# Rejection-free kinetic Monte Carlo and its time increment

Cover the text below each **Predict** line, write down your own next step, then compare.

## 1. Premises and conventions

A lattice has a finite set of configurations $s$. In each configuration a finite list of events $j$ is possible, and every event changes the configuration. The rates $k_j(t)\ge 0$ are continuous in time and bounded on every finite time interval.

Given the configuration at time $t$, and whatever happened earlier, event $j$ occurs within the next short time $h$ with probability $k_j(t)h+o(h)$. Two or more events occur with probability $o(h)$.

Let $W_{s's}$ be the summed rate of all events leading from $s$ to $s'$. The probability $P_s(t)$ of configuration $s$ then obeys the master equation

$$\frac{dP_s}{dt}=\sum_{s'\neq s}\left[W_{ss'}P_{s'}-W_{s's}P_s\right].$$

The total rate out of the current configuration is $K(t)=\sum_j k_j(t)$. I take $K>0$; a configuration without events is simply kept. The symbols $u$ and $w$ denote independent random numbers, uniform on $(0,1)$.

## 2. How long does a configuration survive?

Let $S(\tau)$ be the probability that nothing has happened between $t$ and $t+\tau$.

**Predict.** Express $S(\tau+h)$ through $S(\tau)$.

To survive until $\tau+h$, the configuration must survive until $\tau$ and then for a further time $h$:

$$S(\tau+h)=S(\tau)\left[1-K(t+\tau)h+o(h)\right].$$

Subtracting $S(\tau)$, dividing by $h$ and letting $h\to0$ gives $dS/d\tau=-K(t+\tau)S$. With $S(0)=1$,

$$S(\tau)=\exp[-\Lambda(\tau)],\qquad \Lambda(\tau)=\int_t^{t+\tau}K(t')\,dt'.$$

## 3. Which event, and when?

**Predict.** What is the joint probability density for the next event to be $j$ and to occur after a wait $\tau$?

Nothing may happen before $\tau$, and then $j$ must fire:

$$f(j,\tau)=k_j(t+\tau)\,e^{-\Lambda(\tau)}=\underbrace{\frac{k_j(t+\tau)}{K(t+\tau)}}_{\text{which event}}\;\underbrace{K(t+\tau)\,e^{-\Lambda(\tau)}}_{\text{when}}.$$

The second factor is $-dS/d\tau$, the density of the waiting time. The first is therefore the probability of event $j$ given that the wait is $\tau$.

For constant rates the first factor is $k_j/K$, which does not contain $\tau$, so event and waiting time are independent. For time-dependent rates it must be evaluated at the firing time $t+\tau$.

## 4. Turning random numbers into a step

**Predict.** Which equation converts $u$ into a waiting time with survival probability $S$?

Set $S(\tau^*)=u$, that is,

$$\int_t^{t+\tau^*}K(t')\,dt'=-\ln u .$$

Because $S$ decreases strictly, $\tau^*>\tau$ holds when $u<S(\tau)$, which has probability $S(\tau)$, as required. If $\Lambda(\infty)$ is finite, values $u\le e^{-\Lambda(\infty)}$ have no solution, and in those runs no further event occurs.

For constant rates the integral is $K\tau^*$, and the time increment becomes

$$\Delta t=-\frac{\ln u}{K}.$$

Since $\int_0^1(-\ln u)\,du=1$, its mean is $1/K$.

The event is selected with $w$: take the first $j$ for which $k_1+\dots+k_j>wK$, with all rates evaluated at the firing time. The values of $w$ that select $j$ fill an interval of length $k_j/K$. Every completed step thus changes the configuration, which is why the method is called rejection-free.

## 5. Does the algorithm return the master equation?

**Predict.** A clock has already run for a time $\sigma$ without an event. Does this alter what comes next?

Divide the joint density by the survival probability up to $\sigma$:

$$\frac{f(j,\sigma+\tau)}{S(\sigma)}=k_j(t+\sigma+\tau)\exp\left[-\int_{t+\sigma}^{t+\sigma+\tau}K(t')\,dt'\right].$$

This is the density of a clock started afresh at $t+\sigma$, so the elapsed wait has no influence. From any time $t$ onwards, event $j$ is therefore the first event within $h$ with probability

$$\int_0^h k_j(t+\tau)e^{-\Lambda(\tau)}d\tau=k_j(t)h+o(h).$$

All rates are bounded, so two events within $h$ have a probability of order $h^2$. Collecting the ways to be in $s$ at time $t+h$,

$$P_s(t+h)=P_s(t)\Big[1-h\sum_{s'\ne s}W_{s's}\Big]+h\sum_{s'\neq s}W_{ss'}P_{s'}(t)+o(h).$$

Rearranging and letting $h\to0$ gives the master equation. A finite linear system of this kind has one solution for each initial distribution, so the algorithm samples exactly that solution.

## 6. The first-reaction method

Now give each event its own clock. Draw $\tau_j$ from $\Lambda_j(\tau_j)=-\ln u_j$, where $\Lambda_j(\tau)=\int_t^{t+\tau}k_j\,dt'$ and the $u_j$ are independent. Execute the event whose clock rings first, then redraw all clocks.

**Predict.** What is the density for clock $j$ to ring first, at $\tau$?

Clock $j$ rings at $\tau$ while all the others are still silent:

$$k_j(t+\tau)e^{-\Lambda_j(\tau)}\prod_{i\neq j}e^{-\Lambda_i(\tau)}=k_j(t+\tau)e^{-\Lambda(\tau)}=f(j,\tau).$$

The exponents add because $\sum_i k_i=K$. The joint law of event and time is that of Section 3, so the two methods are statistically equivalent, although individual runs differ.

## 7. Random selection with rejection

Keep the rates constant during the wait. List $M$ candidate events, some of which may have rate zero, and choose $k_{\max}\ge k_m$ for all of them. At each attempt:

1. advance time by an exponentially distributed step with mean $1/(Mk_{\max})$;
2. pick one candidate with probability $1/M$;
3. accept it with probability $k_m/k_{\max}$, and otherwise leave the configuration unchanged.

**Predict.** What fraction of attempts succeeds?

Summing over the candidates,

$$p=\sum_{m=1}^{M}\frac1M\frac{k_m}{k_{\max}}=\frac{K}{Mk_{\max}}.$$

This is the efficiency. To find the physical waiting time, write $\Omega=Mk_{\max}$. The sum of $n$ exponential steps has the Erlang density $\Omega(\Omega\tau)^{n-1}e^{-\Omega\tau}/(n-1)!$. Candidate $m$ is accepted at attempt $n$ with probability $(1-p)^{n-1}k_m/\Omega$. Summing over $n$,

$$\sum_{n=1}^{\infty}(1-p)^{n-1}\frac{k_m}{\Omega}\,\frac{\Omega(\Omega\tau)^{n-1}}{(n-1)!}e^{-\Omega\tau}
=k_m e^{-\Omega\tau}e^{(1-p)\Omega\tau}=k_m e^{-K\tau}.$$

The last step uses $p\Omega=K$. The law of Section 3 is recovered: rejection costs attempts but leaves the statistics unchanged.

**Predict.** What changes if every attempt advances time by the fixed amount $1/\Omega$?

The number of attempts is geometric, with mean $1/p$ and variance $(1-p)/p^2$. The mean wait is still $1/(p\Omega)=1/K$, but its variance is $(1-p)/K^2$ instead of $1/K^2$. The fixed step preserves the mean and not the distribution.

## 8. A linear potential sweep

Consider bromide adsorbing on the (100) surface of a silver contact film, described by a model lattice gas. Each adsorption, $\mathrm{Br^-}\to\mathrm{Br_{ad}}+\mathrm{e^-}$, is assumed to transfer one elementary charge $q$. A site accepts an atom if it and its four nearest neighbours are empty. Surface diffusion is left out, and the bromide concentration is constant.

Let $E^*$ be the potential at which the two rates per eligible site equal a common value $\nu$. With an assumed symmetry factor of 1/2,

$$k_{\rm a}=\nu\exp\frac{q(E-E^*)}{2k_BT},\qquad k_{\rm d}=\nu\exp\left[-\frac{q(E-E^*)}{2k_BT}\right].$$

A configuration has $N_{\rm a}$ sites open to adsorption and $N_{\rm d}$ adsorbed atoms. The arrangement matters, not just the coverage: two atoms without common neighbours close 10 sites, whereas two diagonal neighbours share two closed sites and close 8.

Start the clock at the current time and sweep upwards at rate $v>0$. With $a=qv/(2k_BT)$, and with $A=N_{\rm a}k_{\rm a}$ and $D=N_{\rm d}k_{\rm d}$ evaluated at the start of the wait,

$$K(\tau)=Ae^{a\tau}+De^{-a\tau}.$$

**Predict.** Integrate this and solve for the waiting time.

Write $\ell=-\ln u$ and $y=e^{a\tau}$. The condition of Section 4 becomes

$$\frac{A}{a}(y-1)+\frac{D}{a}\left(1-\frac1y\right)=\ell .$$

Multiplying by $ay$ gives $Ay^2-(a\ell+A-D)y-D=0$. For $A>0$ the root with $y>1$ is

$$y=\frac{a\ell+A-D+\sqrt{(a\ell+A-D)^2+4AD}}{2A},\qquad \tau=\frac{\ln y}{a}.$$

If $A=0$, the integrated rate cannot exceed $D/a$. An endless upward sweep then passes without any event with probability $e^{-D/a}$.

## 9. Numerical illustration

The model lattice has an assumed 16 × 16 sites with periodic boundaries, and the assumed common rate is $\nu$ = 0.01 s⁻¹. The temperature is 298 K and the sweep rate 50 mV/s. The wait begins 150 mV below $E^*$, with 6 adsorbed atoms that have no common neighbours. Each atom closes five sites, so $N_{\rm a}$ = 226.

| Quantity at the start | Value |
|---|---|
| adsorption, $A$ | 0.122 s⁻¹ |
| desorption, $D$ | 1.11 s⁻¹ |
| total rate, $K(0)$ | 1.23 s⁻¹ |
| sweep constant, $a$ | 0.974 s⁻¹ |

**Predict.** The random number is $u$ = 0.2. Will the wait be longer or shorter than with rates frozen at their starting values?

Initially $dK/d\tau=a(A-D)$, which is negative here, so the total rate first falls. Frozen rates would give $-\ln u/K(0)$ = 1.30 s. The integrated condition gives $y$ = 6.20 and

$\tau$ = 1.87 s,

which is longer. The event fires 56.3 mV below $E^*$.

The wait $\tau$ is varied in the plot of the survival probability $S(\tau)$, once with rates that follow the sweep and once with rates frozen at the start. The temperature of 298 K, the sweep rate of 50 mV/s, the starting potential 150 mV below $E^*$ and the initial configuration are held fixed. Each curve meets the horizontal line $u$ = 0.2 at its own waiting time, and the swept curve, which falls more slowly at first, gets there later.

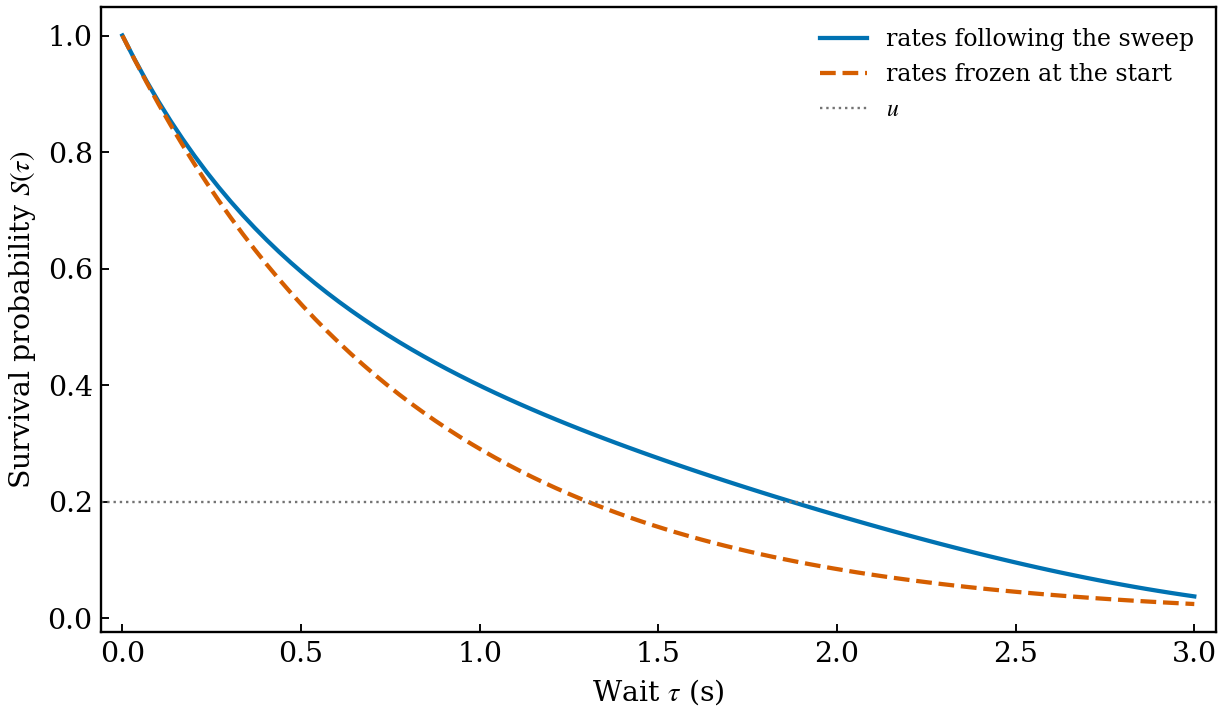

**Predict.** List the adsorption events first and draw $w$ = 0.5. Which type of event occurs?

At the start, adsorption has the share $A/K(0)$ = 0.0986 of the total rate. At the firing time its share is

$$\frac{Ay}{Ay+D/y},$$

which equals 0.808. Since $w$ lies below this share, an atom adsorbs. The starting rates would have selected a desorption, so the sweep changes both the time and the type of the event.

For comparison, hold the potential at its starting value and use random selection with one candidate per site, $M$ = 256. The largest rate is then $k_{\max}=k_{\rm d}$ = 0.186 s⁻¹. The mean step is $1/(Mk_{\max})$ = 21.1 ms, and the efficiency $K/(Mk_{\max})$ is 0.0260. One accepted event takes 38.5 attempts on average, whereas the rejection-free method takes one step.